# Short-range exchange enhancement from a model GGA hole

## 1. Premises

I use Hartree atomic units, with lengths in bohr ($a_0$) and energies in hartree ($E_h$), and I take a spin-unpolarized density $n(\mathbf r)>0$. For an electron at $\mathbf r$ and a second point at distance $u$ from it, I define

$$k_F=(3\pi^2n)^{1/3},\qquad s=\frac{|\nabla n|}{2k_Fn},\qquad y=k_Fu,\qquad v=\frac{\omega}{k_F}.$$

Here $\omega>0$ is the range-separation parameter, an inverse length. I measure every enhancement factor against Dirac's exchange energy per electron of the uniform gas, $\varepsilon_x^{\rm unif}=-3k_F/(4\pi)$.

**P1. Exchange hole.** For a closed-shell determinant of orthonormal orbitals $\psi_i$, the density matrix is $\gamma(\mathbf r,\mathbf r')=2\sum_i\psi_i(\mathbf r)\psi_i^*(\mathbf r')$. The exchange hole and the exchange energy per electron are

$$h_x(\mathbf r,\mathbf r')=-\frac{|\gamma(\mathbf r,\mathbf r')|^2}{2n(\mathbf r)},\qquad \varepsilon_x(\mathbf r)=\frac12\int d^3u\,\frac{h_x(\mathbf r,\mathbf r+\mathbf u)}{u},\tag{1}$$

and the exchange energy is $E_x=\int n\,\varepsilon_x\,d^3r$.

**P2. Model hole.** The kernel $1/u$ is isotropic, so the hole enters (1) through its spherical average. In the generalized gradient approximation (GGA) I replace that average by $n\,J(s,y)$. I require the model to keep the on-top value and the total charge of the hole in (1).

**P3. Regularity.** At fixed $s$ the function $J$ is bounded, the integral $\int_0^\infty y^2|J|\,dy$ is finite, and $J=J(s,0)+c(s)\,y^2+O(y^4)$ near the origin. I call $c(s)$ the curvature coefficient.

**P4. Target functional.** With the full Coulomb kernel the model must return $\varepsilon_x=\varepsilon_x^{\rm unif}F_x(s)$. I take the Perdew–Burke–Ernzerhof (PBE) factor

$$F_x(s)=1+\kappa-\frac{\kappa}{1+\mu s^2/\kappa},\tag{2}$$

with the defining constants $\kappa$ = 0.804 and $\mu$ = 0.21951.

**P5. Range separation.** I split the kernel as

$$\frac1u=\frac{\operatorname{erfc}(\omega u)}{u}+\frac{\operatorname{erf}(\omega u)}{u}.$$

The LC-ωPBE functional evaluates the first, short-range part with the model hole and the second, long-range part with the Hartree–Fock hole of (1), and it adds PBE correlation. The quantity I derive is the factor $F_x^{\rm sr}$ in $\varepsilon_x^{\rm sr}=\varepsilon_x^{\rm unif}F_x^{\rm sr}(s,v)$.

## 2. Three constraints on the hole

Since $\gamma(\mathbf r,\mathbf r)=n$, the hole in (1) equals $-n/2$ at $u=0$. Therefore

$$J(s,0)=-\tfrac12.\tag{3}$$

Orthonormality gives $\int|\gamma(\mathbf r,\mathbf r')|^2d^3r'=4\sum_i|\psi_i(\mathbf r)|^2=2n$, so the hole integrates to $-1$. For the model I write $d^3u=4\pi y^2dy/k_F^3$ and use $n/k_F^3=1/(3\pi^2)$, which gives

$$\frac{4}{3\pi}\int_0^\infty y^2J(s,y)\,dy=-1.\tag{4}$$

The same substitution in the energy gives

$$\varepsilon_x=\frac{2\pi n}{k_F^2}\int_0^\infty yJ\,dy=\frac{2k_F}{3\pi}\int_0^\infty yJ\,dy.$$

I divide by $-3k_F/(4\pi)$ and apply P4:

$$-\frac89\int_0^\infty yJ(s,y)\,dy=F_x(s).\tag{5}$$

## 3. The short-range factor and its limits

The short-range kernel multiplies the energy integrand by $\operatorname{erfc}(\omega u)=\operatorname{erfc}(vy)$ and leaves the prefactors unchanged. Hence

$$F_x^{\rm sr}(s,v)=-\frac89\int_0^\infty y\,J(s,y)\operatorname{erfc}(vy)\,dy,\tag{6}$$

and (5) gives $F_x^{\rm sr}(s,0)=F_x(s)$.

**Small $v$.** The $v$ derivative of the integrand is bounded by a constant times $y^2|J|$, which is integrable by P3. By dominated convergence I may differentiate under the integral, and the derivative is continuous down to $v=0$:

$$\frac{\partial F_x^{\rm sr}}{\partial v}=\frac{16}{9\sqrt\pi}\int_0^\infty y^2J\,e^{-v^2y^2}dy.\tag{7}$$

At $v=0$ the integral is $-3\pi/4$ by (4), so

$$F_x^{\rm sr}=F_x(s)-\frac{4\sqrt\pi}{3}\,v+o(v).\tag{8}$$

Multiplying by $\varepsilon_x^{\rm unif}$, I obtain $\varepsilon_x^{\rm sr}=\varepsilon_x+\omega/\sqrt\pi+o(\omega)$. The linear term is fixed by the charge of the hole and is independent of $n$ and $s$.

**Large $v$.** I substitute $x=vy$ in (6):

$$F_x^{\rm sr}=-\frac{8}{9v^2}\int_0^\infty x\,J(s,x/v)\operatorname{erfc}x\,dx.$$

By P3 and (3) there is a constant $M(s)$ with $|J+\frac12-cy^2|\le My^4$ for all $y$. Near the origin this follows from the expansion, and away from it from the boundedness of $J$. One integration by parts gives

$$\int_0^\infty x^m\operatorname{erfc}x\,dx=\frac{2}{(m+1)\sqrt\pi}\int_0^\infty x^{m+1}e^{-x^2}dx=\frac{\Gamma(m/2+1)}{(m+1)\sqrt\pi},$$

which is $1/4$ for $m=1$ and $3/16$ for $m=3$. The finite value for $m=5$ bounds the remainder, and I find

$$F_x^{\rm sr}=\frac{1}{9v^2}-\frac{c(s)}{6v^4}+O(v^{-6}).\tag{9}$$

The leading term is fixed by the on-top value and corresponds to $\varepsilon_x^{\rm sr}\simeq-\pi n/(4\omega^2)$. The gradient first enters at order $v^{-4}$, through the curvature coefficient.

**Bounds.** If $J<0$ for all $y$, the integral in (7) lies strictly between $-3\pi/4$ and $0$ for $v>0$. Integrating that inequality from $v=0$ gives

$$F_x-\frac{4\sqrt\pi}{3}\,v<F_x^{\rm sr}<F_x.\tag{10}$$

For such a hole, (6) also shows that $F_x^{\rm sr}$ is positive.

## 4. The model hole

I take two features from the hole of the uniform gas,

$$J^{\rm unif}(y)=-\frac92\left(\frac{\sin y-y\cos y}{y^3}\right)^2.$$

The bracket expands as $\frac13-\frac{y^2}{30}+\dots$, so the curvature coefficient is $1/10$. At large $y$ the leading term is $-9\cos^2y/(2y^4)$, and replacing $\cos^2y$ by its mean leaves the tail $-9/(4y^4)$.

I adopt the Henderson–Janesko–Scuseria (HJS) form, which combines this tail with a polynomial times a Gaussian:

$$J=\left[-\frac{9}{4y^4}\left(1-e^{-Ay^2}\right)+\left(\frac{9A}{4y^2}+B+Cy^2+Gy^4\right)e^{-Dy^2}\right]e^{-\zeta y^2}.\tag{11}$$

The constants $A>0$, $D>0$ and $B$ are independent of $s$. The quantities $C$, $G$ and $\zeta\ge0$ depend on $s$, and I set $\zeta=0$ at $s=0$ so that the tail is kept there. As a further premise of the model I assume the curvature coefficient

$$c(s)=\frac1{10}-\frac{s^2}{27\,(1+s^2/4)},\tag{12}$$

which has the uniform-gas value at $s=0$.

With the abbreviations $\eta=A+\zeta$ and $\lambda=D+\zeta$, equation (11) becomes

$$J=T(y)+(B+Cy^2+Gy^4)\,e^{-\lambda y^2},\qquad T=\frac94\left[\frac{e^{-\eta y^2}-e^{-\zeta y^2}}{y^4}+\frac{A\,e^{-\lambda y^2}}{y^2}\right].$$

## 5. One formula for every integral

The separate terms of $T$ diverge at the origin, so I combine them before integrating. I use the identity $\int_a^b e^{-py^2}dp=(e^{-ay^2}-e^{-by^2})/y^2$ twice, together with $\eta-\zeta=A$:

$$T=\frac{9}{4y^2}\int_\zeta^\eta\left(e^{-\lambda y^2}-e^{-ty^2}\right)dt=\frac94\int_\zeta^\eta dt\int_\lambda^t dp\;e^{-py^2}.\tag{13}$$

Thus $T$ is a superposition of Gaussians over a bounded region, and it is analytic in $y^2$. Equation (11) falls off at least as fast as $y^{-4}$, so the model satisfies P3.

The polynomial terms are derivatives of a Gaussian, because $y^2e^{-py^2}=-\partial_pe^{-py^2}$ and $y^4e^{-py^2}=\partial_p^2e^{-py^2}$. Let $L$ be a linear operation on functions of $y$, either a Taylor coefficient at the origin or one of the integrals in (4) and (6). I define $\varphi(p)=L[e^{-py^2}]$ and choose a function $\Phi$ with $\Phi''=\varphi$. The inner integral in (13) then gives $\Phi'(t)-\Phi'(\lambda)$, and the outer integral gives

$$L[J]=\frac94\Big[\Phi(\eta)-\Phi(\zeta)-A\,\Phi'(\lambda)\Big]+B\varphi(\lambda)-C\varphi'(\lambda)+G\varphi''(\lambda).\tag{14}$$

For the Taylor coefficients, exchanging $L$ with the integrals is allowed because the integrand of (13) is smooth on a bounded region. For (4) and (6) I use Fubini's theorem. Its condition holds even at $\zeta=0$: the function $\varphi$ grows no faster than $p^{-3/2}$ as $p\to0$, so the inner integral grows no faster than $t^{-1/2}$, which is integrable.

## 6. Fixing the polynomial coefficients

**On-top value.** Here $\varphi=1$ and $\Phi=p^2/2$. The square bracket in (14) is $A(\zeta+A/2)-A\lambda=A^2/2-AD$, from which $\zeta$ has dropped out. Constraint (3) gives

$$B=-\frac12-\frac98A^2+\frac94AD.\tag{15}$$

**Curvature.** The coefficient of $y^2$ has $\varphi=-p$ and $\Phi=-p^3/6$. Expanding $\eta^3-\zeta^3$ and $\lambda^2$ in (14), I get

$$c=-\frac38A^3+\frac98AD^2-BD+C-\zeta\left(\frac98A^2-\frac94AD+B\right).$$

The last bracket equals $-1/2$ by (15), so

$$C=c(s)-\frac\zeta2+\frac38A^3-\frac98AD^2+BD.\tag{16}$$

**Normalization.** The second moment has $\varphi=\int_0^\infty y^2e^{-py^2}dy=\frac{\sqrt\pi}{4}p^{-3/2}$ and $\Phi=-\sqrt{\pi p}$. Equation (14) gives

$$\frac1{\sqrt\pi}\int_0^\infty y^2J\,dy=\frac94\left(\sqrt\zeta-\sqrt\eta\right)+\frac{9A}{8\lambda^{1/2}}+\frac{B}{4\lambda^{3/2}}+\frac{3C}{8\lambda^{5/2}}+\frac{15G}{16\lambda^{7/2}}.\tag{17}$$

By (4) the left side is $-3\sqrt\pi/4$. Solving for $G$, I find

$$G=-\frac25C\lambda-\frac4{15}B\lambda^2-\frac65A\lambda^3-\frac45\lambda^{7/2}\left[\sqrt\pi+3\left(\sqrt\zeta-\sqrt\eta\right)\right].\tag{18}$$

Equations (15), (16) and (18) express $B$, $C$ and $G$ through $A$, $D$, $\zeta$ and $s$.

## 7. The closed form

I now take $L$ to be the operation in (6), and I write $R_p=\sqrt{p+v^2}$. Integration by parts gives

$$\int_0^\infty y\,e^{-py^2}\operatorname{erfc}(vy)\,dy=\frac1{2p}-\frac{v}{p\sqrt\pi}\int_0^\infty e^{-(p+v^2)y^2}dy=\frac{1}{2p}\left(1-\frac{v}{R_p}\right).$$

Because $p=(R_p-v)(R_p+v)$, the value on a Gaussian is

$$\varphi(p)=-\frac{4}{9p}\left(1-\frac v{R_p}\right)=-\frac{4}{9R_p(R_p+v)}.$$

With $dR_p/dp=1/(2R_p)$, two integrations give

$$\Phi'=-\frac89\ln(v+R_p),\qquad \Phi=-\frac89\left[p\ln(v+R_p)-\frac p2+vR_p\right].$$

To verify the second expression I differentiate its bracket. The terms besides the logarithm are $(R_p-v)/(2R_p)-\frac12+v/(2R_p)$, and they add to zero.

For the derivatives of $\varphi$ I set $\chi=v/R_\lambda$, which obeys $d\chi/d\lambda=-\chi(1-\chi^2)/(2\lambda)$. Then

$$\varphi(\lambda)=-\frac{4P_1}{9\lambda},\qquad -\varphi'(\lambda)=-\frac{4P_2}{9\lambda^2},\qquad \varphi''(\lambda)=-\frac{8P_3}{9\lambda^3},$$

with the polynomials

$$P_1=1-\chi,\qquad P_2=1-\frac32\chi+\frac12\chi^3,\qquad P_3=1-\frac{15}8\chi+\frac54\chi^3-\frac38\chi^5.$$

I insert these into (14) and use $A=\eta-\zeta$ to share the term $A\ln(v+R_\lambda)$ between the other two logarithms. The result is

$$\boxed{\begin{aligned}F_x^{\rm sr}(s,v)={}&A+2v\,(R_\zeta-R_\eta)+2\zeta\ln\frac{v+R_\zeta}{v+R_\lambda}-2\eta\ln\frac{v+R_\eta}{v+R_\lambda}\\&-\frac{4B}{9\lambda}P_1-\frac{4C}{9\lambda^2}P_2-\frac{8G}{9\lambda^3}P_3.\end{aligned}}\tag{19}$$

The first line comes from $T$, and the second from the polynomial times the Gaussian.

**The energy constraint.** At $v=0$ all three polynomials equal 1, and (5) becomes

$$F_x(s)=A+\zeta\ln\frac\zeta\lambda-\eta\ln\frac\eta\lambda-\frac{4B}{9\lambda}-\frac{4C}{9\lambda^2}-\frac{8G}{9\lambda^3},\tag{20}$$

where $\zeta\ln(\zeta/\lambda)$ is read as zero at $\zeta=0$. I use this equation in two stages. At $s=0$, with $\zeta=0$, $c=1/10$ and $F_x=1$, it is an equation for $D$ at a chosen $A$. At $s>0$, with $A$ and $D$ held fixed, it is an equation for $\zeta(s)$. Neither stage involves $\omega$, so one hole serves for all values of $v$.

Equation (19) holds for a spin-unpolarized density under P1 to P5, with the hole (11) and the curvature (12), at every $s$ for which (20) has a root $\zeta\ge0$.

## 8. Two consequences of the closed form

**The series in $v$.** The factor $e^{-v^2y^2}$ in (7) shifts each of $\zeta$, $\eta$ and $\lambda$ by $v^2$ at fixed $A$, $B$, $C$ and $G$. Equation (17) therefore gives

$$\frac{\partial F_x^{\rm sr}}{\partial v}=4(R_\zeta-R_\eta)+\frac{2A}{R_\lambda}+\frac{4B}{9R_\lambda^3}+\frac{2C}{3R_\lambda^5}+\frac{5G}{3R_\lambda^7},\tag{21}$$

which is also the derivative of (19). At $v=0$ it reduces to $-4\sqrt\pi/3$ by (18), in agreement with (8).

For $\zeta>0$ the right side of (21) is analytic and even in $v$ near the origin, so the remainder in (8) is $O(v^3)$. The term $4R_\zeta$ has branch points at $v=\pm i\sqrt\zeta$, and the other singularities lie farther out because $\eta$ and $\lambda$ exceed $\zeta$. The power series of $F_x^{\rm sr}$ in $v$ thus has radius of convergence $\sqrt\zeta$. For $\zeta=0$ and $v\ge0$ the same term is $4v$, and the expansion becomes $1-\frac43\sqrt\pi\,v+2v^2+O(v^3)$.

**The sign of the hole.** Shifting the variable $t$ by $\zeta$ in (13), I have

$$T=\frac{9e^{-\zeta y^2}}{4y^2}\left[Ae^{-Dy^2}-\int_0^Ae^{-ty^2}dt\right].$$

The exponential is convex in $t$, so Jensen's inequality bounds the integral from below by $Ae^{-Ay^2/2}$. Hence $T\le0$ whenever $D\ge A/2$. If in addition $B$, $C$ and $G$ are negative, then $J<0$ for all $y$, and the bounds (10) apply.

## 9. Illustration: a model point in the CO bond region

I take LC-ωPBE with $\omega$ = 0.4 $a_0^{-1}$. As a model of a point in the bond region of the process gas CO, I assume a density $n$ = 0.4 $a_0^{-3}$ and a gradient $|\nabla n|$ = 1.0 $a_0^{-4}$. For the hole I assume $A$ = 0.75. These three are round model parameters, so the results below belong to the model and are not data on the molecule.

The local variables are $k_F$ = 2.279 $a_0^{-1}$, $s$ = 0.5484 and $v$ = 0.1755. Equations (2) and (12) give $F_x$ = 1.0610 and $c$ = 0.0896.

At $s=0$, the difference between the two sides of (20) changes sign between $D=1/2$ and $D=7/10$. Solving in that interval gives $D$ = 0.6096, and (15) gives $B$ = -0.1040. At the model value of $s$, the difference changes sign between $\zeta=0$ and $\zeta=1/100$, and solving there gives $\zeta$ = 0.00185. Equations (16) and (18) then give $C$ = -0.1301 and $G$ = -0.0635.

All three polynomial coefficients are negative and $D>A/2$, so this hole is negative everywhere. The radius of convergence of the series in $v$ is $\sqrt\zeta$ = 0.0430, which is smaller than $v$, so I evaluate the closed form (19). With $\chi$ = 0.2190, its terms are:

| Term of (19) | Value |
|---|---|
| First line, from $T$ | 0.3762 |
| Term in $B$ | 0.0591 |
| Term in $C$ | 0.1047 |
| Term in $G$ | 0.1487 |
| Sum, $F_x^{\rm sr}$ | 0.6886 |

Direct quadrature of (6) with the hole (11) returns the same sum. It lies between the lower bound 0.6463 and the upper bound 1.0610 of (10).

At the same $v$, the hole for $s=0$ gives $F_x^{\rm sr}$ = 0.6467. The gradient therefore raises the short-range factor by 0.0420, which is less than the 0.0610 by which it raises the full factor.

The closed form (19) at $s$ = 0.5484 is compared in the figure with its two bounds (10) and with the result for $s=0$, as a function of $v$ at fixed $A$ = 0.75 and $D$ = 0.6096. It leaves the upper bound $F_x$ with the slope $-4\sqrt\pi/3$ of the lower bound, and then bends away from that line and stays positive. The curve for $s=0$ starts from 1 with the same slope, and the gap between the two curves, which is the gradient enhancement, narrows as $v$ grows.

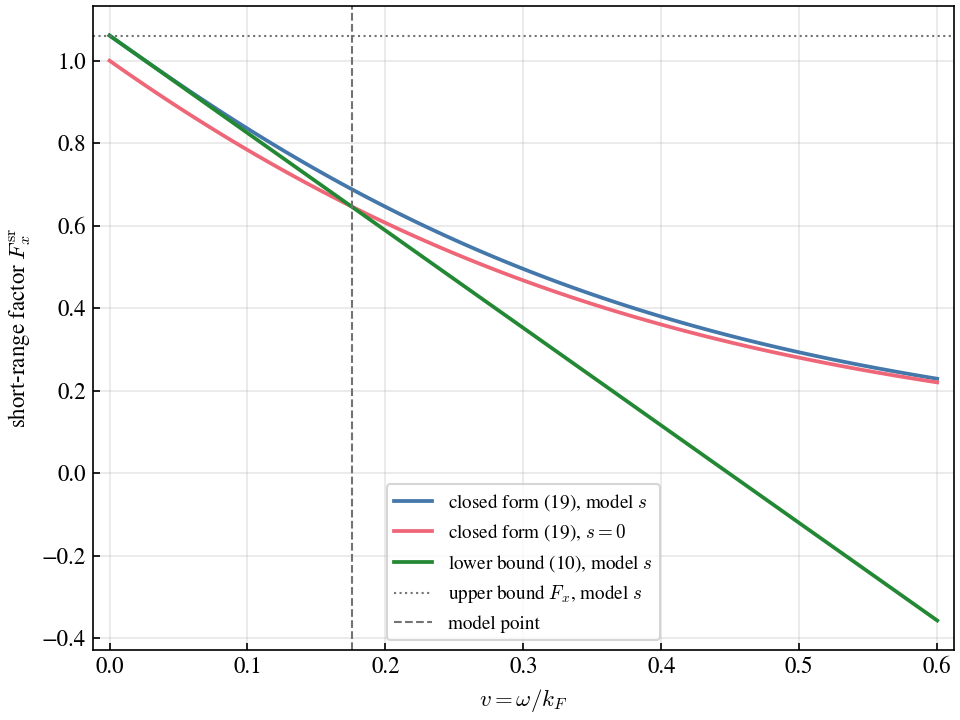

With $\varepsilon_x^{\rm unif}$ = -0.5442 $E_h$, the full PBE exchange energy per electron at the model point is $\varepsilon_x$ = -0.5774 $E_h$. Its long-range part, which LC-ωPBE replaces by Hartree–Fock exchange, is -0.2026 $E_h$. As (10) requires, this is smaller in magnitude than $\omega/\sqrt\pi$ = 0.2257 $E_h$. The short-range part that the functional keeps is $\varepsilon_x^{\rm sr}$ = -0.3747 $E_h$, or −10.2 eV per electron, which is 64.9 % of the PBE exchange at this point.